Question: Why does charge leave a pinned photodiode logarithmically when there is a barrier under the transfer gate?

I am looking at a hole-based pinned photodiode at 330 K with a capacitance of 2 fF. When the transfer gate is switched on, a potential barrier remains between the photodiode and the floating diffusion, so holes have to be thermally emitted over it. The emission current starts at I₀, and every hole that leaves makes the barrier a little higher for the rest. I expected an exponential decay of the current, but I keep being told that the transferred charge goes as the logarithm of time. How does that follow, what sets the time scale, and how many holes does it leave behind?

Answer:

The transferred charge is

    Q(t) = (C kT/q) ln(1 + t/τ),   τ = C kT/(q I₀).

The logarithm arises because the barrier rises in proportion to the charge lost, while the current falls exponentially with the barrier. Here is the derivation.

CONVENTIONS AND PREMISES

q > 0 is the elementary charge, k the Boltzmann constant and T the temperature. Q(t) ≥ 0 is the hole charge that has left the photodiode since the gate was switched on at t = 0, so Q(0) = 0. The current I = dQ/dt is positive from the photodiode to the floating diffusion. Hole energies are counted upwards: a hole at electric potential V has potential energy +qV.

(a) The holes in the photodiode stay in thermal equilibrium among themselves throughout the transfer. They share one quasi-Fermi energy μ = qV_F.

(b) The top of the barrier sits at a fixed potential V_b, set by the gate. The barrier height is measured from the quasi-Fermi energy: Φ = q(V_b − V_F).

(c) The capacitance C is constant, and it is defined by the quasi-Fermi potential: removing charge Q lowers V_F by Q/C.

(d) Initially Φ₀ ≫ kT, so the holes at the barrier top follow Boltzmann statistics.

(e) Every hole that crosses the top in the forward direction is collected. None comes back, and no new holes are generated during the transfer.

(f) The area S through which holes cross, and their kinetic energy as a function of momentum, do not depend on Q.

STEP 1: HOW THE BARRIER GROWS

By (c), V_F = V_F(0) − Q/C. Put this into the definition in (b):

    Φ(Q) = q[V_b − V_F(0)] + qQ/C = Φ₀ + qQ/C.     (1)

One hole carries Q = q. Each lost hole therefore raises the barrier by q/C as a potential, or by q²/C as an energy. The sign is positive because removing positive charge lowers the photodiode potential and takes the remaining holes further below the barrier top.

STEP 2: HOW THE CURRENT DEPENDS ON THE BARRIER

Take x along the transfer direction. A hole at the barrier top with momentum p has energy μ + Φ + K(p), where K is its kinetic energy. By (d), its state is occupied with probability

    f = exp{−[Φ + K(p)]/kT}.

For a single isotropic parabolic band of mass m, K = p²/2m and the velocity along x is p_x/m. With two spin states there are 2/h³ states per unit volume of phase space. By (e), the current is the forward flux times q and S:

    I = (2qS/h³) exp(−Φ/kT) ∫dp_y ∫dp_z ∫₀^∞ dp_x (p_x/m) exp(−p²/2mkT).

The integrals over p_y and p_z run from −∞ to ∞. Each gives √(2πmkT), and the integral over p_x gives kT. Hence

    I = I_A exp(−Φ/kT),   I_A = 4πqSm(kT)²/h³.     (2)

The derivation needs one property of this prefactor: I_A does not contain Q. That property does not rest on the parabolic band. For any K(p) that satisfies (f), exp(−Φ/kT) comes out of the integral in the same way, and the remaining integral is a constant.

Now insert (1) into (2) and write I₀ = I_A exp(−Φ₀/kT) for the current at Q = 0:

    I = I₀ exp(−Q/Q_T),   Q_T = C kT/q.     (3)

Q_T is the charge whose removal raises the barrier by kT. It reduces the current by a factor e.

STEP 3: SOLVING FOR THE CHARGE

Since I = dQ/dt, equation (3) is a differential equation for Q:

    dQ/dt = I₀ exp(−Q/Q_T).

Here Q is treated as continuous; Step 6 deals with single holes. Separate the variables:

    exp(Q/Q_T) dQ = I₀ dt.

Integrate the left side from 0 to Q and the right side from 0 to t:

    Q_T [exp(Q/Q_T) − 1] = I₀ t.     (4)

Divide by Q_T, add 1 and take the logarithm:

    Q(t) = Q_T ln(1 + I₀t/Q_T).

With τ = Q_T/I₀ = C kT/(q I₀), this is

    Q(t) = (C kT/q) ln(1 + t/τ).     (5)

The time τ is how long the initial current, if it stayed constant, would take to carry the charge Q_T.

STEP 4: WHY THE CURRENT IS NOT EXPONENTIAL IN TIME

Differentiate (3) with respect to time:

    dI/dt = −(I/Q_T) dQ/dt = −I²/Q_T.

An exponential decay would need dI/dt proportional to I. Here it is proportional to I², because the current itself drives the growth of the barrier. Dividing by −I² gives

    d(1/I)/dt = 1/Q_T,   so   1/I = 1/I₀ + t/Q_T,

which is

    I(t) = I₀/(1 + t/τ).     (6)

Integrating (6) from 0 to t gives I₀τ ln(1 + t/τ). Since I₀τ = Q_T, this second route leads back to (5).

STEP 5: EARLY AND LATE TIMES

For t ≪ τ, ln(1 + t/τ) → t/τ, so Q → I₀t. The barrier has not yet moved appreciably compared with kT, and the current is still I₀.

For t ≫ τ, (6) becomes I → Q_T/t. The initial current has dropped out. Waiting ten times longer adds

    Q(10t) − Q(t) = Q_T ln[(1 + 10t/τ)/(1 + t/τ)] → Q_T ln 10.

So each decade of time delivers the same additional charge, as long as holes remain.

The barrier height shows why I₀ drops out. From (1) and (5), Φ(t) = Φ₀ + kT ln(1 + t/τ). Using 1/τ = I_A exp(−Φ₀/kT)/Q_T, this can be written as

    exp(Φ/kT) = exp(Φ₀/kT) + I_A t/Q_T.     (7)

Once the second term dominates, Φ no longer depends on where the barrier started. A diode with a lower initial barrier emits faster, but its barrier climbs to the same height. If its Φ₀ was lower by δ, it has by then delivered Cδ/q more charge, which is what (1) requires for the larger climb.

Formula (5) grows without limit, whereas the photodiode holds a finite number N₀ of holes. The result therefore applies while Q ≤ qN₀ and premises (a) to (f) hold.

STEP 6: DOES IT MATTER THAT HOLES LEAVE ONE AT A TIME?

Suppose n holes have to leave. After j of them have gone, the barrier is Φ₀ + jq²/C. Let the next escape be a random event with the constant rate

    r_j = (I₀/q) exp(−jβ),   β = q²/(C kT).

The mean wait for that escape is 1/r_j. Adding the waits for j = 0 to n − 1 gives a geometric series:

    ⟨t_n⟩ = (q/I₀) Σ exp(jβ) = (q/I₀) [exp(nβ) − 1]/[exp(β) − 1].

The continuous result (4), with Q = nq, gives t_n = τ[exp(nβ) − 1]. Because τ = q/(βI₀), the ratio is

    ⟨t_n⟩/t_n = β/[exp(β) − 1].     (8)

This does not depend on n, and it tends to 1 as β → 0. The continuous treatment thus reproduces the mean time of the nth escape when one hole changes the barrier by much less than kT.

NUMERICAL ILLUSTRATION

Take your photodiode with T = 330 K and C = 2 fF. The other inputs are assumed model parameters: an initial emission current I₀ = 1 nA, N₀ = 3000 stored holes, and a gate that stays on for t = 1 µs.

The thermal voltage is kT/q = 28.4 mV. The charge scale is

    Q_T = C kT/q = 5.69 × 10⁻¹⁷ C,

or 355 holes. The time scale is

    τ = Q_T/I₀ = 56.9 ns.

One hole raises the barrier by q²/C = 0.0801 meV, so β = 0.00282. By (8), the mean escape times counted hole by hole are shorter than the continuous ones by 0.14 %.

At the end of the gate pulse, t/τ = 17.6, and (5) gives

    Q = Q_T ln(1 + t/τ) = 1.66 × 10⁻¹⁶ C,

or 1037 holes. The barrier has grown by qQ/C = 83.1 meV, and the current has fallen to 53.8 pA.

Of the 3000 holes, 1963 are still in the photodiode. With the gate on for ten times as long, the transferred number becomes 1837 and 1163 remain. Setting Q = qN₀ in (4) gives the time at which the model photodiode would be empty:

    t = τ[exp(qN₀/Q_T) − 1] = 266 µs.

At the constant current I₀ the same charge would need 0.481 µs. The growing barrier lengthens the transfer by a factor of 554.

Step 5 is illustrated by the number of holes transferred up to time t, plotted on a logarithmic time axis for T = 330 K, C = 2 fF, I₀ = 1 nA and N₀ = 3000. Well before τ the curve for the growing barrier follows the one for the constant current I₀. Well after τ it becomes a straight line, with the same number of holes in each decade of time, until the photodiode is empty.

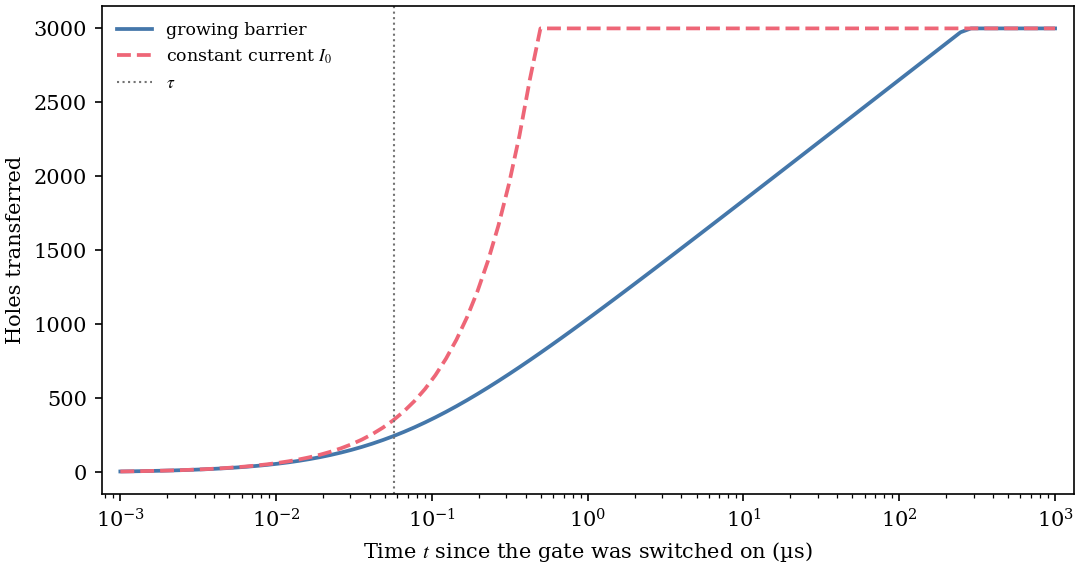

